# Why does a die covering $B$ blocks have clustering parameter $B\alpha$?

## Question

I am working out the random-defect yield of a model DRAM die that covers two equal blocks of the wafer. The defect density is constant inside each block, independent from block to block, and gamma distributed with shape $\alpha$ = 1.5. The mean number of fatal defects on the whole die is $m$ = 0.6.

I can write down two candidates for the yield,

$$\left(1+\frac{m}{\alpha}\right)^{-\alpha}\qquad\text{and}\qquad\left(1+\frac{m}{B\alpha}\right)^{-B\alpha},$$

where $B$ is the number of blocks. Which one follows from my assumptions, and why would the shape be multiplied by $B$ when the distribution within each block has not changed? Does $B\alpha$ describe the whole distribution of defect counts, or just the probability of zero defects? And what goes wrong if the die takes unequal shares of the blocks?

## Answer

The second formula follows from your assumptions, and $B\alpha$ is the shape parameter of the whole count distribution. The die averages over $B$ independent densities, which divides the relative variance of the density by $B$, and the clustering parameter is the reciprocal of that relative variance. Here is the derivation.

### 1. Premises

"Medium-area clustering" will mean the following model, in which the density is correlated over blocks of a fixed, finite area.

1. **Blocks.** The wafer is divided into non-overlapping blocks of equal area $a$. Defects are points. Within block $i$ the density of fatal defects has a single value $D_i$.
2. **Poisson placement.** Once all the $D_i$ are given, the number of defects in a region inside block $i$ is Poisson distributed, with mean equal to $D_i$ times the area of the region. Counts in disjoint regions are then independent.
3. **Gamma mixing.** The $D_i$ are independent random variables. Each has the same gamma distribution, with mean $\bar D>0$ and shape $\alpha>0$.
4. **Geometry.** The die consists of $B$ whole blocks, with $B$ a positive integer. Its area is $A=Ba$, and its mean defect count is $m=\bar D A$.
5. **Failure rule.** The die works if it contains no fatal defect and fails otherwise. There is no repair by spare rows or columns.

There are thus two levels of randomness: the densities are drawn first, and the defects are placed afterwards. The yield is the probability of a working die, averaged over both levels. If $N_i$ is the count in block $i$, then

$$N=\sum_{i=1}^{B}N_i,\qquad Y=P(N=0).$$

Below, $\mathrm E$ denotes an expectation value and $\operatorname{Var}$ a variance.

### 2. A single block

Let $\lambda_i=aD_i$ be the expected count in block $i$ at given density. Multiplying a gamma variable by a constant changes its scale and keeps its shape, so $\lambda_i$ is gamma distributed with shape $\alpha$ and mean $a\bar D=m/B$. In the shape–scale convention its probability density is

$$g(\lambda)=\frac{\lambda^{\alpha-1}e^{-\lambda/\theta}}{\Gamma(\alpha)\,\theta^{\alpha}},\qquad \lambda>0,\qquad \theta=\frac{m}{B\alpha}. \tag{1}$$

The averages we need come from one integral. For $p>0$ and $c>0$, substituting $t=c\lambda$ in Euler's integral for the gamma function gives

$$\int_0^\infty \lambda^{p-1}e^{-c\lambda}\,d\lambda=\frac{\Gamma(p)}{c^{p}}. \tag{2}$$

Take $c=1/\theta$. The choice $p=\alpha$ shows that $g$ is normalized. The choices $p=\alpha+1$ and $p=\alpha+2$, together with $\Gamma(p+1)=p\,\Gamma(p)$, give $\mathrm E[\lambda_i]=\alpha\theta$ and $\mathrm E[\lambda_i^2]=\alpha(\alpha+1)\theta^2$. Therefore

$$\mathrm E[\lambda_i]=\frac mB,\qquad \operatorname{Var}\lambda_i=\alpha\theta^2,\qquad \frac{\operatorname{Var}\lambda_i}{\mathrm E[\lambda_i]^2}=\frac1\alpha. \tag{3}$$

The first relation confirms the value of $\theta$ in (1). The last one gives $\alpha$ its meaning: a smaller $\alpha$ is a larger relative spread of the density, which is what stronger clustering means here.

Next take $p=\alpha$ and $c=s+1/\theta$ with $s\ge0$. This gives the Laplace transform of $g$:

$$\mathrm E\left[e^{-s\lambda_i}\right]=\frac{1}{\Gamma(\alpha)\,\theta^\alpha}\,\frac{\Gamma(\alpha)}{(s+1/\theta)^{\alpha}}=(1+s\theta)^{-\alpha}. \tag{4}$$

By premise 2, a block with given $\lambda_i$ is free of defects with probability $e^{-\lambda_i}$. Averaging this over $\lambda_i$ is the case $s=1$ of (4), so the yield of one block is

$$y=(1+\theta)^{-\alpha}=\left(1+\frac{m}{B\alpha}\right)^{-\alpha}. \tag{5}$$

### 3. The whole die

The die works when all $B$ blocks are free of defects. At given densities the block counts are independent by premise 2, so

$$P(N=0\mid\lambda_1,\dots,\lambda_B)=\prod_{i=1}^B e^{-\lambda_i}.$$

The law of total probability says that $Y$ is the average of this product over the densities. By premise 3 the joint probability density of the $\lambda_i$ is the product of the $g(\lambda_i)$, so the multiple integral separates:

$$Y=\prod_{i=1}^B\int_0^\infty e^{-\lambda_i}\,g(\lambda_i)\,d\lambda_i=y^B.$$

Inserting (5) gives the block-size yield formula,

$$\boxed{\,Y=\left(1+\frac{m}{B\alpha}\right)^{-B\alpha}\,} \tag{6}$$

which holds under premises 1–5 for every $m>0$, every $\alpha>0$ and every positive integer $B$.

The two appearances of $B$ have separate origins. The one inside the bracket arises because each block carries the share $m/B$ of the mean. The one in the exponent arises because $B$ independent blocks must all be clean. Your first candidate is the case $B=1$, in which a single density is drawn for the entire die.

### 4. The full count distribution

To see that $B\alpha$ governs all the probabilities, use the generating function $G(z)=\mathrm E[z^N]$ for $0\le z\le1$. For one block at given $\lambda_i$, the Poisson law gives

$$\mathrm E\left[z^{N_i}\mid\lambda_i\right]=\sum_{k=0}^\infty z^k\,\frac{\lambda_i^k e^{-\lambda_i}}{k!}=e^{-(1-z)\lambda_i}.$$

Average this using (4) with $s=1-z$, and multiply over the blocks as in section 3. With the abbreviation $\kappa=B\alpha$, so that $\theta=m/\kappa$, the result is

$$G(z)=\left[1+\frac m\kappa(1-z)\right]^{-\kappa}. \tag{7}$$

Define $q=\theta/(1+\theta)=m/(\kappa+m)$, which lies between 0 and 1. Then $1+\theta(1-z)=(1-qz)/(1-q)$, and hence $G(z)=(1-q)^\kappa(1-qz)^{-\kappa}$. The binomial series

$$(1-qz)^{-\kappa}=\sum_{k=0}^\infty\frac{\Gamma(\kappa+k)}{k!\,\Gamma(\kappa)}\,(qz)^k$$

converges for $|z|<1/q$. Reading off the coefficient of $z^k$ in $G$ gives

$$P(N=k)=\frac{\Gamma(\kappa+k)}{k!\,\Gamma(\kappa)}\,q^k(1-q)^\kappa,\qquad k=0,1,2,\dots \tag{8}$$

This is the negative binomial distribution with mean $m$ and shape $\kappa$. Its $k=0$ term reproduces (6).

The point $z=1$ lies inside the circle of convergence, so we may differentiate there to obtain moments:

$$\mathrm E[N]=G'(1)=\kappa\theta=m,$$

$$\mathrm E[N(N-1)]=G''(1)=\kappa(\kappa+1)\theta^2=m^2+\frac{m^2}{\kappa}.$$

Since $\operatorname{Var}N=G''(1)+G'(1)-G'(1)^2$, it follows that

$$\operatorname{Var}N=m+\frac{m^2}{B\alpha}. \tag{9}$$

A Poisson count has variance $m$, so the second term is the excess due to clustering. Define the effective clustering parameter of a die through this excess. Equation (9) then gives

$$\alpha_{\mathrm{eff}}\equiv\frac{m^2}{\operatorname{Var}N-m}=B\alpha. \tag{10}$$

The yield, the variance and every probability in (8) therefore involve the same parameter $B\alpha$.

### 5. Why the shapes add

A sum of independent Poisson counts is Poisson distributed. At given densities, $N$ is thus a Poisson variable with mean $\Lambda=\sum_i\lambda_i$. Means add, and so do the variances of independent variables, so (3) gives

$$\mathrm E[\Lambda]=B\alpha\theta,\qquad \operatorname{Var}\Lambda=B\alpha\theta^2,\qquad \frac{\operatorname{Var}\Lambda}{\mathrm E[\Lambda]^2}=\frac1{B\alpha}.$$

Moreover, the Laplace transform of $\Lambda$ is the product of $B$ factors (4), namely $(1+s\theta)^{-B\alpha}$. A distribution on the positive axis is determined by its Laplace transform, so $\Lambda$ is itself gamma distributed, with shape $B\alpha$ and the same scale $\theta$. Each block keeps its shape $\alpha$, while the density averaged over the die, $\Lambda/A$, has shape $B\alpha$.

It follows that the distribution of total counts for one die size cannot separate $B$ from $\alpha$. At equal $m$, a die with $B$ blocks of shape $\alpha$ and a die with one block of shape $B\alpha$ both obey (8).

### 6. How the yield depends on the number of blocks

**Fixed die, smaller blocks.** Hold $m$ and $\alpha$ fixed, and treat $\kappa$ as a continuous variable in $\ln Y=-\kappa\ln(1+m/\kappa)$. With $x=m/\kappa$,

$$\frac{\partial\ln Y}{\partial\kappa}=-\left[\ln(1+x)-\frac{x}{1+x}\right].$$

The bracket vanishes at $x=0$, and its derivative $x/(1+x)^2$ is positive for $x>0$. The bracket is therefore positive, and $Y$ decreases strictly as $B$ increases.

To find the limit, integrate the inequality $1-t<1/(1+t)<1$, valid for $t>0$, from $0$ to $x$. This gives $x-x^2/2<\ln(1+x)<x$. Multiplying by $-\kappa$ reverses the inequalities, and exponentiating yields

$$e^{-m}<Y<\exp\left(-m+\frac{m^2}{2B\alpha}\right). \tag{11}$$

Both bounds tend to $e^{-m}$ as $B\to\infty$. For $B>1$ the yield thus lies strictly between the Poisson value $e^{-m}$ and the single-density value $(1+m/\alpha)^{-\alpha}$, and it approaches the Poisson value as the blocks shrink.

The number of blocks $B$ is varied continuously in the plot, at fixed $m$ = 0.6 and $\alpha$ = 1.5, although only its integer values describe a die of whole blocks. The yield (6) falls from the single-density value 0.6037 at $B=1$ toward the Poisson value 0.5488, and your two-block die has already covered 46% of that drop. The upper bound in (11) lies visibly above the yield for a few blocks and closes in on it as $B$ grows.

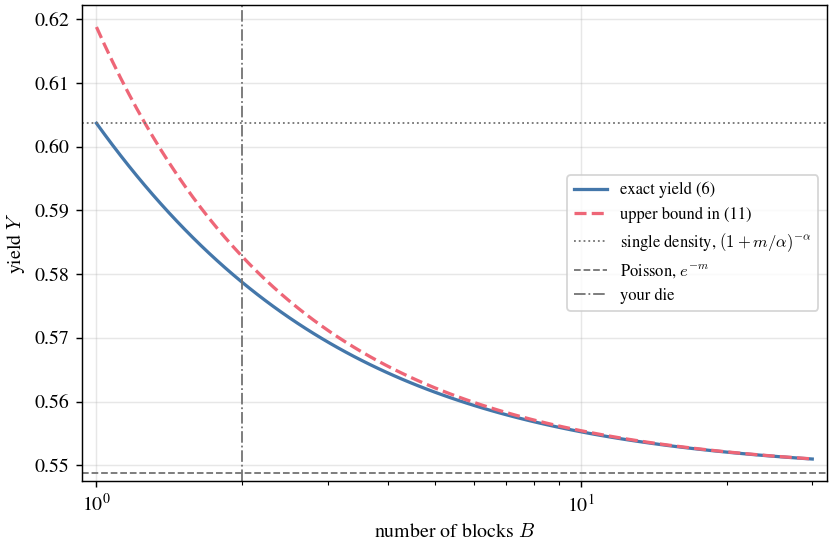

**Fixed blocks, larger die.** Now hold $a$, $\bar D$ and $\alpha$ fixed and add whole blocks to the die. Then $m$ grows in proportion to $B$, and $\theta=\bar Da/\alpha$ stays constant. With $B=A/a$, equation (6) becomes

$$Y=e^{-D_*A},\qquad D_*=\frac{\alpha}{a}\ln\left(1+\frac{\bar Da}{\alpha}\right)<\bar D,$$

where the inequality uses $\ln(1+x)<x$ again. The yield falls exponentially with area, at a rate set by $D_*$. The ratio $Y/e^{-m}=e^{(\bar D-D_*)A}$ grows with $A$, so raising $B$ by enlarging the die does not bring this ratio to one.

### 7. Unequal shares

Replace premise 4 by the assumption that the die overlaps $n$ blocks and has the fraction $w_i>0$ of its area in block $i$, with $\sum_i w_i=1$. The expected count in that part, at given density, is $w_iAD_i$. It is gamma distributed with shape $\alpha$ and mean $w_im$. The steps of sections 2 and 3 then give

$$Y=\prod_{i=1}^n\left(1+\frac{w_im}{\alpha}\right)^{-\alpha}. \tag{12}$$

Can this equal $(1+m/\kappa)^{-\kappa}$ for all $m$ with a single constant $\kappa$? Write $S_r=\sum_i w_i^r$ and expand both logarithms for $m$ smaller than $\alpha$ and $\kappa$:

$$\ln Y=-m+\frac{S_2}{2\alpha}m^2-\frac{S_3}{3\alpha^2}m^3+\dots,$$

$$-\kappa\ln\left(1+\frac m\kappa\right)=-m+\frac{m^2}{2\kappa}-\frac{m^3}{3\kappa^2}+\dots$$

The quadratic terms agree if $\kappa=\alpha/S_2$. The cubic terms then require $S_3=S_2^2$. However,

$$S_3-S_2^2=\sum_i w_i\,(w_i-S_2)^2,$$

and this sum vanishes if and only if all the $w_i$ are equal. Conversely, equal shares $w_i=1/n$ turn (12) into (6) with $B=n$. Equal shares are therefore necessary and sufficient for the single-parameter form to hold at all $m$, and whole blocks of equal area provide them.

### 8. Your DRAM die

Take the given model values $B$ = 2, $m$ = 0.6 and $\alpha$ = 1.5. Each block has a mean count $m/B$ = 0.30, the scale is $\theta$ = 0.20, and the effective clustering parameter is $B\alpha$ = 3.0. By (5), one block is free of defects with probability $y$ = 0.7607. The die needs both blocks clean, so

$Y=y^2$ = **0.5787**.

This lies between the bounds (11), which are 0.5488 and 0.5827.

The table uses (8) and (9) to compare your die with the two limiting cases of section 6, all at the same mean count.

| Density model | $\operatorname{Var}N$ | $Y=P(0)$ | $P(1)$ | $P(2)$ | $P(N\ge3)$ |
|---|---|---|---|---|---|
| One density for the die, $\kappa=\alpha$ | 0.84 | 0.6037 | 0.2587 | 0.0924 | 0.0452 |
| Two independent blocks, $\kappa=2\alpha$ | 0.72 | 0.5787 | 0.2894 | 0.0965 | 0.0355 |
| Poisson, $\kappa\to\infty$ | 0.60 | 0.5488 | 0.3293 | 0.0988 | 0.0231 |

Reading upward, stronger clustering raises both the fraction of clean dies and the fraction with three or more defects, while the mean stays fixed. For your two-block die, the single-density formula would overstate the yield by 2.5 percentage points, and the Poisson formula would understate it by 3.0 percentage points. The yield that follows from your assumptions is **57.9%**.